\textbf{Lecturer.} Expand finitely many boson modes about a stationary mean field:
\begin{equation}
H=\tfrac12\alpha^\dagger M\alpha,\qquad
M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix},\qquad
i\hbar\dot\alpha=\sigma_3M\alpha .
\end{equation}
Here $\alpha$ lists annihilators, then creators, $\sigma_3=\mathrm{diag}(1,-1)$ in blocks, and $M$ is Hermitian and positive semidefinite. A broken Hermitian generator has a nonzero linear part $P_i=p_i^\dagger\sigma_3\alpha$. Conservation, $[P_i,H]=p_i^\dagger M\alpha=0$, makes $p_i$ a null vector of $\sigma_3M$. Assume that $n$ independent such vectors span the kernel.

\textbf{Student.} Then I normalise them and get $n$ oscillators.

\textbf{Lecturer.} Their $\sigma_3$ norms vanish, being the diagonal of
\begin{equation}
G_{ij}=\langle[P_i,P_j]\rangle=p_i^\dagger\sigma_3p_j .
\end{equation}
This matrix is imaginary and antisymmetric. If its rank is $r$, real combinations of the generators form $r/2$ canonical pairs and $n-r$ generators commuting with all the others. For one of the latter, $\sigma_3p$ is orthogonal to the kernel, so we can solve
\begin{equation}
\sigma_3Mq=-\frac{i}{\mathcal I}\,p,\qquad q^\dagger\sigma_3p=i .
\end{equation}
That is a Jordan block, with inertia $\mathcal I$ given by $1/\mathcal I=q^\dagger Mq>0$. The partner $Q=q^\dagger\sigma_3\alpha$ obeys $[Q,P]=i$ and $[Q,H]=iP/\mathcal I$, so the mode contributes $P^2/2\mathcal I$; with several blocks, diagonalise the inertia matrix. A pair with $[P_1,P_2]=i$ instead forms one ordinary boson, $b=(P_1+iP_2)/\sqrt2$, with $[b,H]=0$. Hence
\begin{equation}
n_{\rm modes}=(n-r)+\frac r2=n-\tfrac12\,\mathrm{rank}\,G .
\end{equation}

\textbf{Student.} Both kinds have zero frequency. What distinguishes them?

\textbf{Lecturer.} Pin them with an energy $\kappa>0$. Adding $\kappa Q^2/2$ gives level spacing $\sqrt{\kappa/\mathcal I}$ and ground-state variance $\langle Q^2\rangle=1/(2\sqrt{\kappa\mathcal I})$. This diverges as $\kappa\to0$: no normalisable vacuum survives. Adding $\kappa(P_1^2+P_2^2)/2$ to a pair gives spacing $\kappa$ and a vacuum independent of $\kappa$.

\textbf{Student.} Where is the inertia in a condensate?

\textbf{Lecturer.} A one-component condensate breaks the symmetry generated by atom number, so $n=1$, $r=0$, $P=\hat N-N$, and $-Q$ is the phase. With ground-state energy $E(N)$ and chemical potential $\mu=dE/dN$, expanding $E(N+P)-\mu P$ to second order gives $1/\mathcal I=d\mu/dN$.

Assume zero-temperature Gross--Pitaevskii theory with mass $m$, scattering length $a>0$ and an isotropic harmonic trap of angular frequency $\omega$. In units $\ell=\sqrt{\hbar/m\omega}$ and $\hbar\omega$, the energy per atom is the minimum, over real normalised $\psi$, of
\begin{equation}
\varepsilon=\int d^3x\left[\tfrac12|\nabla\psi|^2+\tfrac12x^2\psi^2+2\pi\chi\psi^4\right],\qquad \chi=\frac{Na}{\ell}.
\end{equation}
One dimensionless parameter remains:
\begin{equation}
\mu=\hbar\omega f(\chi),\qquad f=\frac{d(\chi\varepsilon)}{d\chi},\qquad
\frac1{\mathcal I}=\frac{\hbar\omega}{N}\,\chi f'(\chi).
\end{equation}

\textbf{Student.} Dimensions do not give you $f$.

\textbf{Lecturer.} For $\chi\ll1$, expand in the spherical oscillator states $\psi_k$, lying $2k$ above $\psi_0$. With $u=\sqrt{2/\pi}\,\chi$, their couplings are
\begin{equation}
V_k=4\pi\chi\int\psi_k\psi_0^3\,d^3x=\frac{u}{2^k}\binom{k+1/2}{k}^{1/2}.
\end{equation}
An admixture $c_k$ costs $2kc_k^2+2V_kc_k$, whose minimum is $-V_k^2/2k$. Thus $\varepsilon=3/2+u/2-Su^2/2+O(u^3)$, and
\begin{equation}
\chi f'=u\left[1-3Su+O(u^2)\right],\qquad
S=\sum_{k\ge1}\frac1{k4^k}\binom{k+1/2}{k}=0.448.
\end{equation}

\textbf{Student.} For $\chi\gg1$ you will drop the gradient term, but the resulting profile has infinite kinetic energy.

\textbf{Lecturer.} That divergence supplies the correction. The Thomas--Fermi profile is $\psi^2=(R^2-x^2)/8\pi\chi$ for $x<R=(15\chi)^{1/5}$, with $\varepsilon=5R^2/14$. At depth $\delta$ inside the edge, the kinetic scale $\delta^{-2}$ matches the potential scale $R\delta$ when $\delta\sim R^{-1/3}$. The edge layer contributes $O(R^{-2})$ to $\varepsilon$, and the interior adds
\begin{equation}
\frac{15}{4R^5}\int_0^{R-\delta}\frac{x^4\,dx}{R^2-x^2}=\frac{5\ln R}{2R^2}+O(R^{-2}).
\end{equation}
Using $\chi\,d/d\chi=(R/5)\,d/dR$,
\begin{equation}
\chi f'=\frac{R^2}{5}\left[1-\frac{3\ln R}{R^4}+O(R^{-4})\right].
\end{equation}
The leading terms $u$ and $R^2/5$ cross at $\chi_\times=3^{2/3}(\pi/2)^{5/6}/5=0.606$.

\textbf{Student.} But $P$ is conserved. Why should anything spread?

\textbf{Lecturer.} It sets the phase velocity: $Q(t)=Q(0)+Pt/\hbar\mathcal I$. Take a minimum-uncertainty Gaussian with number spread $\nu$, where $1\ll\nu\ll N$, treating $P$ as continuous and $Q$ as unwrapped. Then
\begin{equation}
(\Delta Q)^2=\frac1{4\nu^2}+\frac{t^2}{t_\phi^2},\qquad t_\phi=\frac{\hbar\mathcal I}{\nu}.
\end{equation}
The terms cross at $t_0=t_\phi/2\nu$. Expanding the square root,
\begin{equation}
\Delta Q\simeq\begin{cases}
(1+t^2/2t_0^2)/2\nu, & t\ll t_0,\\
(t/t_\phi)(1+t_0^2/2t^2), & t\gg t_0.
\end{cases}
\end{equation}

\textbf{Student.} Then I shrink $\nu$, or add atoms.

\textbf{Lecturer.} Shrinking $\nu$ broadens the initial phase. At fixed $t$, the variance has its minimum $t/\hbar\mathcal I$ at $\nu^2=\hbar\mathcal I/2t$. As for adding atoms, take $\nu=\sqrt N$. Then $\omega t_\phi=\sqrt N/(\chi f')$, so
\begin{equation}
t_\phi\propto\begin{cases}
N^{-1/2}a^{-1}m^{-1/2}\omega^{-3/2}, & \chi\ll1,\\
N^{1/10}a^{-2/5}m^{-1/5}\omega^{-6/5}, & \chi\gg1.
\end{cases}
\end{equation}
The spreading time falls with $N$ at weak coupling and rises at strong coupling, so it has a minimum between them. The asymptotes meet at $N_\times=\chi_\times\ell/a$.

\textbf{Student.} And in seconds, for rubidium-87?

\textbf{Lecturer.} Take a model with $m=87$ amu, $\omega/2\pi=100$ Hz, $N=100000$, $\nu=\sqrt N$ and an assumed $a=5$ nm. Then $\ell=1.08\,\mu$m, $N_\times=130$, $\chi=464$ and $R=5.87$. At leading order the model gives $\hbar\mathcal I=23.1$ s, $t_0=0.116$ ms and $t_\phi=73.1$ ms; the logarithmic term lowers $1/\mathcal I$ by 0.45 percent. At that same time of 73.1 ms, the optimal spread $\nu=12.6$ would leave $\Delta Q=0.056$ rad instead of 1.00 rad.

When does the smaller number spread pay off? The plot follows the unwrapped $\Delta Q$ in time for $\nu=\sqrt N$ and for $\nu=12.6$, with $N=100000$ and $\hbar\mathcal I=23.1$ s held fixed. Each curve starts flat, touches the minimum $\sqrt{t/\hbar\mathcal I}$ at its own $t_0$ and then approaches linear growth, so the smaller $\nu$ begins with the broader phase but has the sharper one at late times.

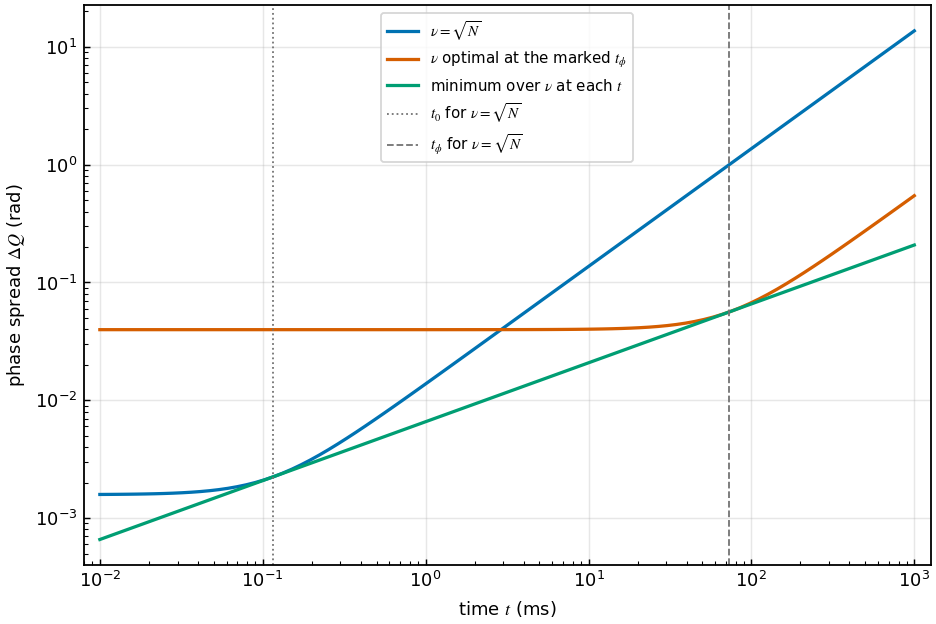

On the weak side, keep the mass and trap, take $N=100$ with $\nu=\sqrt N$, and assume $a=0.5$ nm. Now $\chi=0.0464$, the leading order gives $t_\phi=0.43$ s, and the term $3Su$ lowers $1/\mathcal I$ by 5.0 percent.